# Reading a membrane's resistance from the centre residue

Dear colleague,

The centre residue of your edge-fed film carries two numbers that were not recorded: the area resistance of the cell and the initial film thickness. Both follow from a straight line, once the residue is plotted against the logarithm of the thickness.

## Data and premises

The film is a model of copper on a wafer of diameter 300 mm, fed with current around its whole rim and dissolved through a porous resistive membrane. Let $h$ be the thickness at the edge and $D$ the centre thickness minus the edge thickness. These readings are made up for the exercise and rounded as data are:

| Reading $i$ | $h_i$ (nm) | $D_i$ (nm) |
|---|---|---|
| 1 | 1600 | 2.7 |
| 2 | 1200 | 4.7 |
| 3 | 900 | 8.3 |
| 4 | 700 | 11.2 |
| 5 | 500 | 13.8 |

The standard errors are $\sigma_D=$ 0.5 nm and $\sigma_h=$ 5 nm, with all errors independent. The film resistivity $\rho$ is assumed to be 2.0 × 10⁻⁸ Ω m, with an assumed relative standard error of 2 %.

The film starts uniform, with unknown thickness $h_0$. Its potential $\phi(r)$ is measured from an equipotential counter-electrode. The current density leaving the film is $j=\phi/R_c$, where the constant $R_c$ is the area resistance of everything between film and counter-electrode. The local removal rate is proportional to $j$, and the film stays continuous.

## The law behind the line

Let $R$ be the wafer radius. For a weak terminal effect, $j$ is uniform to leading order. The current flowing inward through a circle of radius $r$ must supply the area inside it:

$$2\pi r\,\frac{h}{\rho}\frac{d\phi}{dr}=\pi r^2 j .$$

Integration from centre to edge gives $\phi(R)-\phi(0)=\rho jR^2/(4h)$. Division by $\phi(R)=jR_c$ gives the fractional deficit of the removal rate at the centre:

$$1-\frac{\phi(0)}{\phi(R)}=\frac{\ell}{h},\qquad \ell=\frac{\rho R^2}{4R_c}.$$

While the edge loses $-dh$, the centre loses the smaller amount $-dh\,(1-\ell/h)$. Hence $dD=-\ell\,dh/h$, and with $D=0$ at $h=h_0$

$$D=\frac{\rho R^2}{4R_c}\ln\frac{h_0}{h},\qquad \ell\ll h,\quad D\ll h.$$

The slope against $\ln h$ gives $R_c$; the point where the line reaches $D=0$ gives $h_0$.

## Inversion

Put $z_i=\ln(h_i/h_r)$ with $h_r=1$ µm, and let bars denote means over the $N=5$ readings. With $u_i=z_i-\bar z$ and $S=\sum u_i^2$, unweighted least squares gives

$$\ell=-\frac{1}{S}\sum_i u_iD_i,\qquad \ln\frac{h_0}{h_r}=\bar z+\frac{\bar D}{\ell}.$$

The readings yield $\ell=$ 9.99 nm. Therefore

- $R_c=\rho R^2/(4\ell)=$ 113 Ω cm²,
- $h_0=$ 2043 nm.

Every reading lies within $2\sigma_D$ of the fitted line. At the last reading, $\ell/h$ is 0.020 and $D/h$ is 0.028.

Edge thickness $h$ runs along a logarithmic axis in the plot of the centre residue $D$, which shows the five readings and the fitted law with $\ell=$ 9.99 nm and $h_0=$ 2043 nm held fixed. The readings scatter closely about a straight line, which falls with increasing $h$ and reaches $D=0$ at $h_0$, beyond the thickest reading.

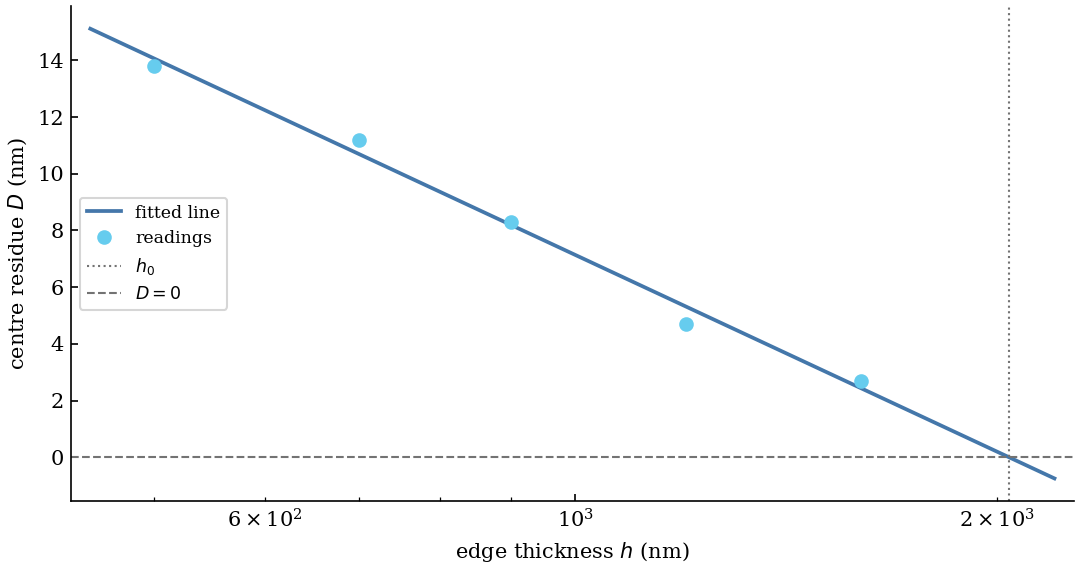

## How the errors carry through

An error in $h_i$ shifts $z_i$ by $\delta h_i/h_i$. Relative to a line of slope $-\ell$, this acts like a vertical error $\ell\,\delta h_i/h_i$. The combined error of a reading is thus

$$e_i=\delta D_i+\ell\frac{\delta h_i}{h_i},\qquad \sigma_i^2=\sigma_D^2+\ell^2\frac{\sigma_h^2}{h_i^2}.$$

Linearising the two estimators about the line gives

$$\delta\ell=\sum_i p_ie_i,\qquad p_i=-\frac{u_i}{S},$$

$$\delta\ln h_0=\sum_i q_ie_i,\qquad q_i=\frac1\ell\left(\frac1N-\frac{\bar D}{\ell}p_i\right).$$

Since the $e_i$ are independent, their variances add:

$$\sigma_\ell^2=\sum_i p_i^2\sigma_i^2,\qquad \left(\frac{\sigma_{h_0}}{h_0}\right)^2=\sum_i q_i^2\sigma_i^2 .$$

For the resistance, $\delta R_c/R_c=\delta\rho/\rho-\delta\ell/\ell$, so that

$$\left(\frac{\sigma_{R_c}}{R_c}\right)^2=\left(\frac{\sigma_\rho}{\rho}\right)^2+\left(\frac{\sigma_\ell}{\ell}\right)^2 .$$

The standard errors are 0.56 nm for $\ell$, 6.7 Ω cm² for $R_c$ and 100 nm for $h_0$. The resistivity does not enter $h_0$, so its error leaves $h_0$ untouched.

The last reading has $p_5>0$ and $q_5<0$. If its $D$ is too high, the fit returns too small an $R_c$ and too small an $h_0$.

## What the weak-effect approximation contributes

The next term in $\ell$ shows whether the approximation spoils the inversion. Put $s=r^2/R^2$ and scale $\phi$ to 1 at the edge. For a thickness profile $H(s)$, current conservation reads

$$\frac{d}{ds}\left(sH\frac{d\phi}{ds}\right)=\ell\phi .$$

To leading order $\phi=1-(\ell/h)(1-s)$. The rate deficit is proportional to $1-s$, so the profile is $H=h+D(1-s)$. Inserting both, integrating twice and keeping second-order terms gives

$$1-\phi(0)=\frac{\ell}{h}-\frac{3\ell^2}{4h^2}-\frac{\ell D}{2h^2}.$$

This is $-dD/dh$. With $D=\ell\ln(h_0/h)$ in the last term, integration from $h$ to $h_0$ gives

$$D=\ell\ln\frac{h_0}{h}-c,\qquad c=\ell^2\left[\frac{\ln(h_0/h)}{2h}+\frac14\left(\frac1h-\frac1{h_0}\right)\right].$$

At the last reading $c$ is 0.18 nm. Adding $c_i$ to each $D_i$ restores the logarithmic line, and the coefficients $p_i$ and $q_i$ already tell what this does to the fit, to first order in $c_i$:

- $R_c$ changes by −1.6 Ω cm²,
- $h_0$ changes by −8.0 nm.

Both shifts are smaller than the corresponding standard errors. I therefore keep the values from the logarithmic law.

## The membrane's share

Suppose the same cell without the membrane has area resistance $R_b=$ 8 Ω cm², with standard error 1 Ω cm², again made up for the exercise and independent of the film readings. The membrane is in series with the rest of the cell, so

$$R_m=R_c-R_b,\qquad \sigma_{R_m}^2=\sigma_{R_c}^2+\sigma_{R_b}^2 .$$

The inferred membrane resistance is 105 Ω cm², with standard error 6.7 Ω cm². Like $R_c$, it belongs to the model film with the assumed resistivity: a different $\rho$ rescales $R_c$ in proportion, while $R_b$ stays fixed.